# Two-step elastic tunnelling through a rectangular barrier

An electron can cross an insulating film in two elastic steps: from electrode 1 into a trap, and from the trap into electrode 2. For trap states spread evenly through the film, the current density to leading order in $e^{-\kappa t}$ is

$$J=\frac{\pi q N_t}{4\kappa\tau_0}\,e^{-\kappa t}\,(f_1-f_2).\tag{1}$$

This page derives (1) twice. Route 1 follows the occupancy of a trap with a rate equation. Route 2 solves a scattering problem and sums over positions before energies.

## Setting and conventions

The system is a model of an HfO₂ metal–insulator–metal capacitor at low bias. Its material parameters are assumed, so the numbers below belong to the model.

- The film fills $0<x<t$, with electrode 1 at $x=0$ and electrode 2 at $x=t$.
- $q>0$ is the elementary charge. $J$ is $q$ times the net electron flow per area from electrode 1 to electrode 2, so the conventional current runs the other way.
- $N_t$ is the number of trap states per volume. Each state holds at most one electron, and a spin state counts as a state of its own.
- All traps have the energy $E_t$ at zero bias, an energy $\phi$ below the top of the barrier. With the effective mass $m^*$ in the film, $\kappa=\sqrt{2m^*\phi}/\hbar$.
- $f_1$ and $f_2$ are the Fermi occupations of the electrodes at the trap energy.

**Coupling to the electrodes.** In one dimension, the trap's wave function obeys $\psi''=\kappa^2\psi$ in the barrier outside its well. It therefore decays as $e^{-\kappa d}$ over a distance $d$. We take the coupling matrix element to be proportional to this tail, with the same prefactor for both electrodes. The golden rule squares the matrix element, so the exchange times are

$$\tau_1=\tau_0e^{2\kappa x},\qquad \tau_2=\tau_0e^{2\kappa(t-x)}.\tag{2}$$

Here $1/\tau_a$ is the rate at which a filled trap empties into electrode $a$ when all states there are empty. Both routes start from (2).

**Low bias.** Let the bias raise the electron energies of electrode 1 by $qV$ relative to electrode 2, and let the potential fall linearly across the film. Write $F(E)=1/(1+e^{E/k_BT})$, and let $\Delta=E_t-\mu$ be the trap energy relative to the Fermi level at zero bias. Measured from each electrode's own Fermi level, the trap energy at position $x$ gives

$$f_1=F\!\left(\Delta-qV\frac{x}{t}\right),\qquad f_2=F\!\left(\Delta+qV\Big(1-\frac{x}{t}\Big)\right).$$

To first order in $V$ the position cancels:

$$f_1-f_2=-qV\,F'(\Delta)=\frac{qV}{4k_BT}\,\mathrm{sech}^2\frac{\Delta}{2k_BT}.\tag{3}$$

The bias also tilts the barrier and changes $\tau_1$ and $\tau_2$. These changes multiply a difference that is already of first order in $V$, so they do not affect the current at first order. The first-order current follows from the flat, rectangular barrier.

## Numbers for the model capacitor

The film is 5 nm thick, the temperature is 300 K and the bias is 5 mV. The assumed parameters are $m^*/m_e=$ 0.2, $\phi=$ 1 eV, $\tau_0=$ 10⁻¹² s and $N_t=$ 10¹⁸ cm⁻³. The trap level is assumed to lie at the Fermi level, so $\Delta=0$.

| Quantity | Expression | Value |
|---|---|---|
| Decay constant | $\kappa$ | 2.29 nm⁻¹ |
| Barrier exponent | $\kappa t$ | 11.5 |
| Occupation difference | $qV/(4k_BT)$ | 0.0484 |
| Exchange time at mid-film | $\tau_0e^{\kappa t}$ | 9.44 × 10⁻⁸ s |
| Net rate of a mid-film trap | $(f_1-f_2)\,e^{-\kappa t}/(2\tau_0)$ | 2.56 × 10⁵ s⁻¹ |
| Current density | (1) | 0.00281 A cm⁻² |

## Route 1: occupancy of a trap

### Flow through one trap

Let $p$ be the probability that a trap state is filled. Electrode 1 fills an empty trap at the rate $f_1/\tau_1$ and empties a filled one at the rate $(1-f_1)/\tau_1$. The same matrix element governs both directions, so the same time appears in both. The net flow from electrode 1 into the trap is

$$\frac{f_1(1-p)-(1-f_1)p}{\tau_1}=\frac{f_1-p}{\tau_1}.$$

The products $f_1p$ have cancelled. In the same way, the net flow from the trap into electrode 2 is $(p-f_2)/\tau_2$. The occupancy obeys

$$\frac{dp}{d\theta}=\frac{f_1-p}{\tau_1}-\frac{p-f_2}{\tau_2},$$

where $\theta$ denotes time. In the steady state the left side is zero, which gives

$$p=\frac{\tau_2f_1+\tau_1f_2}{\tau_1+\tau_2}.$$

The occupancy lies closer to that of the electrode with the shorter exchange time. Subtracting $p$ from $f_1$ leaves $\tau_1(f_1-f_2)/(\tau_1+\tau_2)$. The steady flow through the trap is therefore

$$r=\frac{f_1-p}{\tau_1}=\frac{f_1-f_2}{\tau_1+\tau_2}.\tag{4}$$

The two times add like resistances in series, and the longer one sets the larger part of the sum.

### Dependence on position

Measure the position from the middle of the film with $u=x-t/2$. From (2),

$$\tau_1+\tau_2=\tau_0e^{\kappa t}\left(e^{2\kappa u}+e^{-2\kappa u}\right)=2\tau_0e^{\kappa t}\cosh(2\kappa u),$$

and the rate per trap becomes

$$r(u)=\frac{f_1-f_2}{2\tau_0}\,e^{-\kappa t}\,\mathrm{sech}(2\kappa u).\tag{5}$$

Since $\cosh$ has its minimum at zero, the magnitude of the rate peaks at $x=t/2$, where the two times are equal. Moving the trap towards one electrode shortens one step and lengthens the other, and the sum grows.

The rate falls to half its peak where $\cosh(2\kappa u)=2$. The full width at half maximum is thus $\mathrm{arcosh}(2)/\kappa$, or 0.575 nm in the model capacitor.

The plot below shows the rate (5) around the middle of the model film, with $t=$ 5 nm, a temperature of 300 K, a bias of 5 mV and $\Delta=0$. The rate peaks at $u=0$ and falls off equally towards both electrodes; the vertical lines mark the half-maximum points.

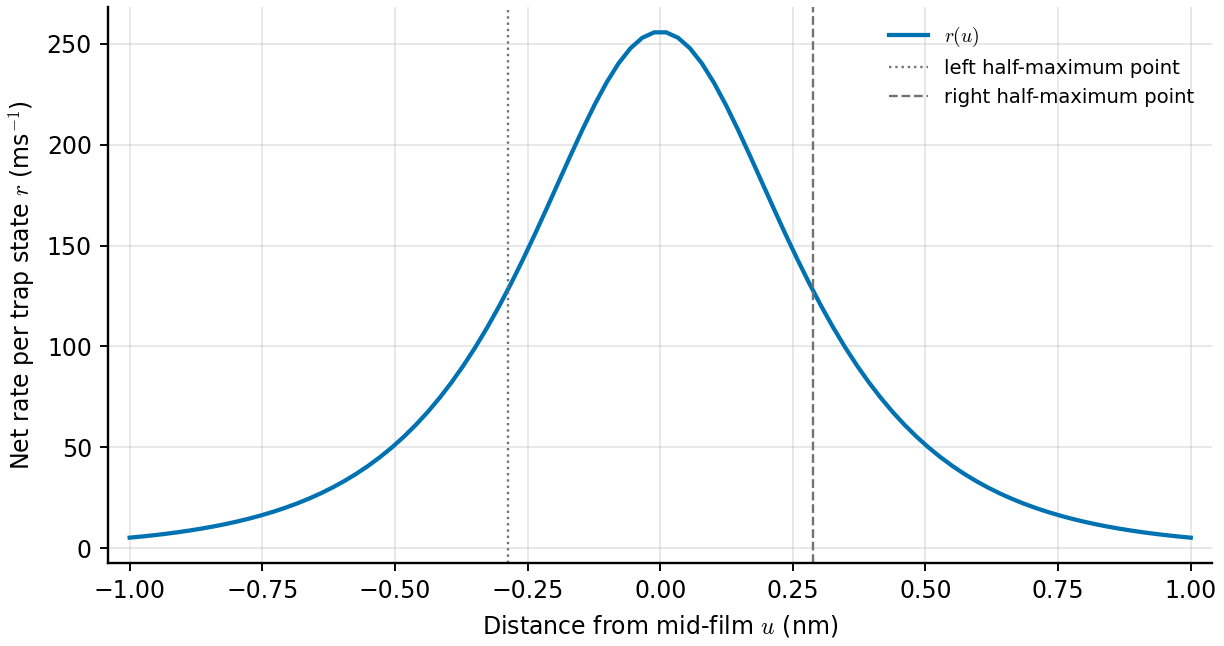

### Sum over the film

A slice of thickness $dx$ holds $N_t\,dx$ trap states per area. The traps act independently, so their flows add:

$$J=q\int_0^tN_t\,r\,dx=\frac{qN_t(f_1-f_2)}{2\tau_0}e^{-\kappa t}\int_{-t/2}^{t/2}\mathrm{sech}(2\kappa u)\,du.$$

Set $y=2\kappa u$. The limits become $\pm\kappa t$ and $du=dy/(2\kappa)$. An antiderivative of $\mathrm{sech}\,y=2e^y/(1+e^{2y})$ is $2\arctan e^y$, so

$$\int_{-\kappa t}^{\kappa t}\mathrm{sech}\,y\,dy=2\arctan e^{\kappa t}-2\arctan e^{-\kappa t}=\pi-4\arctan e^{-\kappa t}.$$

The last step uses $\arctan z+\arctan(1/z)=\pi/2$ for $z>0$. The current density at finite thickness is

$$J=\frac{qN_t}{4\kappa\tau_0}\,e^{-\kappa t}\left(\pi-4\arctan e^{-\kappa t}\right)(f_1-f_2).\tag{6}$$

Dropping the arctangent gives (1). Because $\arctan z<z$ for $z>0$, the dropped term is smaller than (1) by at least the factor $4e^{-\kappa t}/\pi$, which is 1.3 × 10⁻⁵ in the model capacitor.

The prefactor has a direct reading. Equation (1) equals $q$ times the peak rate in (5) times an areal density $N_t\pi/(2\kappa)$. The film carries the current of a sheet of mid-film traps, with 6.86 × 10¹⁰ trap states per cm² in the model.

The width found above also has a share in the current. At $y=\mathrm{arcosh}\,2$, $\sinh y=\sqrt3$. Since another antiderivative of $\mathrm{sech}\,y$ is $\arctan(\sinh y)$, the range between the half-maximum points contributes $2\arctan\sqrt3=2\pi/3$ out of $\pi$. Two thirds of the current in (1) comes from this range.

### Thickness slope

Keep $N_t$, $\tau_0$, $\kappa$ and $f_1-f_2$ fixed and vary $t$. Equation (6) gives

$$-\frac{d\ln J}{dt}=\kappa\left[1-\frac{2\,\mathrm{sech}(\kappa t)}{\pi-4\arctan e^{-\kappa t}}\right]\;\longrightarrow\;\kappa\qquad(\kappa t\to\infty).$$

For comparison, take direct tunnelling at the same energy and normal incidence between identical electrodes. Let $k$ and $m_e^*$ be the wave number and effective mass there. Continuity of $\psi$ and of $\psi'/m$ at both faces gives, for unit transmitted amplitude, the incident amplitude

$$A=\cosh\kappa t+\frac{i}{2}\left(\frac1\eta-\eta\right)\sinh\kappa t,\qquad \eta=\frac{k/m_e^*}{\kappa/m^*}.$$

The transmission probability is

$$\frac1{|A|^2}=\left[1+\frac14\left(\eta+\frac1\eta\right)^2\sinh^2\kappa t\right]^{-1}.$$

For large $\kappa t$ it falls as $e^{-2\kappa t}$, with logarithmic slope $2\kappa$. The two-step current has half this slope. When the model film grows from 5 nm to 6 nm, the leading exponential of the two-step current drops by a factor of 9.89, and that of direct transmission by a factor of 97.7.

## Route 2: scattering through a level

### Amplitude on the trap

Now treat electrode, trap and electrode as one quantum system without interactions between electrons. The trap state has energy $E_t$. It couples with a real matrix element $V_a$ to each state of electrode $a$, and these states have density $\rho_a$ in energy. Both $V_a$ and $\rho_a$ are taken as independent of energy. Define

$$\Gamma_a=2\pi V_a^2\rho_a.$$

By the golden rule $\Gamma_a=\hbar/\tau_a$. With $\Gamma_0=\hbar/\tau_0$, the tails in (2) give $\Gamma_1=\Gamma_0e^{-2\kappa x}$ and $\Gamma_2=\Gamma_0e^{-2\kappa(t-x)}$.

Send in an electron of energy $E$ in state $k$ of electrode 1. Let $c_d$ be its amplitude on the trap and $c_{aj}$ that on state $j$ of electrode $a$, which has energy $\varepsilon_j$. The stationary Schrödinger equation with outgoing scattered waves reads

$$c_{aj}=\delta_{a1}\delta_{jk}+\frac{V_ac_d}{E-\varepsilon_j+i0^+},\qquad (E-E_t)c_d=\sum_{a,j}V_ac_{aj}.$$

For a wide band of constant density, symmetric about $E$, the principal part of the sum over states vanishes. What remains is

$$\sum_j\frac{1}{E-\varepsilon_j+i0^+}=-i\pi\rho_a.$$

Inserting the first equation into the second gives $(E-E_t)c_d=V_1-\tfrac{i}{2}(\Gamma_1+\Gamma_2)c_d$, and hence

$$c_d=\frac{V_1}{E-E_t+\tfrac i2(\Gamma_1+\Gamma_2)}.$$

### Flow into the far electrode

The probability flow from the trap into electrode 2 is

$$\frac2\hbar\,\mathrm{Im}\sum_jc_{2j}^*V_2c_d=\frac{2\pi\rho_2V_2^2}{\hbar}|c_d|^2=\frac{\Gamma_2}{\hbar}|c_d|^2.$$

There are $\rho_1\,dE$ incoming states in an energy interval $dE$, each filled with probability $f_1(E)$. With $\rho_1V_1^2=\Gamma_1/(2\pi)$, the flow from electrode 1 to electrode 2 is

$$\int\frac{dE}{2\pi\hbar}\,\mathcal T(E)f_1(E),\qquad \mathcal T(E)=\frac{\Gamma_1\Gamma_2}{(E-E_t)^2+\tfrac14(\Gamma_1+\Gamma_2)^2}.$$

The reverse flow has the same $\mathcal T$, with $f_2$ in place of $f_1$. The net flow contains $f_1-f_2$.

### Positions first

The product of the two widths does not depend on the position of the trap. Let $g=\Gamma_0e^{-\kappa t}$. Then $\Gamma_1\Gamma_2=g^2$ and $\tfrac12(\Gamma_1+\Gamma_2)=g\cosh(2\kappa u)$. In terms of the scaled energy $a=(E-E_t)/g$,

$$\mathcal T=\frac{1}{a^2+\cosh^2(2\kappa u)}.$$

We integrate this over all $u$ and bound the added ends afterwards. With $y=2\kappa u$ and then $w=\tanh y$, we have $dy=dw/(1-w^2)$ and $\cosh^2y=1/(1-w^2)$, so

$$\int_{-\infty}^{\infty}\mathcal T\,du=\frac1{2\kappa}\int_{-1}^{1}\frac{dw}{1+a^2-a^2w^2}=\frac{1}{\kappa}\,\frac{\mathrm{arsinh}\,a}{a\sqrt{1+a^2}}.$$

The last form uses $\mathrm{artanh}\big(a/\sqrt{1+a^2}\big)=\mathrm{arsinh}\,a$. Multiplied by $N_t$, this is the transmission spectrum per area of a trap layer extended to all $u$. Its energy scale is $g$, the half-width of a mid-film trap.

### Energies second

The current density is now

$$J=\frac{qN_tg}{2\pi\hbar\kappa}\int_{-\infty}^{\infty}\frac{\mathrm{arsinh}\,a}{a\sqrt{1+a^2}}\,\big[f_1-f_2\big]_{E=E_t+ga}\,da.$$

The occupation difference is bounded and varies on the scale $k_BT$, while the spectrum is integrable. In the limit $g/k_BT\to0$ at fixed $\Delta/k_BT$, the difference therefore takes its value at $E_t$ and leaves the integral. Substituting $a=\sinh s$ turns the rest into

$$\int_{-\infty}^{\infty}\frac{s}{\sinh s}\,ds=4\sum_{n=0}^{\infty}\int_0^\infty s\,e^{-(2n+1)s}ds=4\sum_{n=0}^\infty\frac1{(2n+1)^2}=\frac{\pi^2}{2}.$$

Here $1/\sinh s=2\sum_ne^{-(2n+1)s}$ for $s>0$ was used. Collecting factors,

$$J=\frac{qN_tg}{2\pi\hbar\kappa}\,\frac{\pi^2}{2}(f_1-f_2)=\frac{\pi qN_t\Gamma_0}{4\hbar\kappa}\,e^{-\kappa t}(f_1-f_2).$$

With $\Gamma_0/\hbar=1/\tau_0$ this is (1).

### The added ends

The positions $|u|>t/2$ lie outside the film and must be taken off again. At fixed $u$ the energy integral of $\mathcal T$ is that of a Lorentzian, $\pi g\,\mathrm{sech}(2\kappa u)$. Since $\mathrm{sech}\,y<2e^{-y}$, the two ends together contribute less than

$$2\int_{t/2}^{\infty}2\pi g\,e^{-2\kappa u}du=\frac{2\pi g}{\kappa}e^{-\kappa t}.$$

The full double integral is $\pi^2g/(2\kappa)$. The relative excess is below $4e^{-\kappa t}/\pi$, the same bound as in Route 1.

## What each route assumes

**Both routes** use these premises:

- The barrier is rectangular at zero bias, and the current is taken to first order in $V$.
- Both steps are elastic, and all traps share one level $E_t$ and one $\kappa$.
- The exchange times follow (2), with one $\tau_0$ for both electrodes and all positions.
- Trap states are spread evenly through the film and act independently. Electrons do not hop between traps, and the flows of different traps add without interference.
- Equation (1) keeps the leading order in $e^{-\kappa t}$.

**Route 1** also assumes:

- The state of a trap is described by its occupation probability alone. No phase relation between the first and the second step is used.
- Each trap exchanges electrons at one sharp energy. This requires $\hbar(1/\tau_1+1/\tau_2)\ll k_BT$ at every position counted. The left side is largest at the film's faces, where it is 0.658 meV in the model, against $k_BT=$ 25.9 meV.
- The occupancy has reached its steady state.

**Route 2** also assumes:

- The electron keeps its phase from one electrode to the other, and electrons do not interact.
- The couplings and densities of states are constant in energy over a wide band.
- The spectrum of the extended layer is narrow on the thermal scale: the limit $g/k_BT\to0$ is taken at fixed $\Delta/k_BT$. The broadening of each trap is kept in $\mathcal T$, so no separate condition on traps near the faces enters. In the model, $g=$ 6.97 × 10⁻⁶ meV.

The routes meet at the level of one trap. Dividing the Lorentzian integral $\pi g\,\mathrm{sech}(2\kappa u)$ by $2\pi\hbar$ gives $e^{-\kappa t}\,\mathrm{sech}(2\kappa u)/(2\tau_0)$, the factor that multiplies $f_1-f_2$ in (5). In the limit of vanishing level width relative to $k_BT$, at fixed $\Delta/k_BT$, the coherent and the sequential description give the same steady current.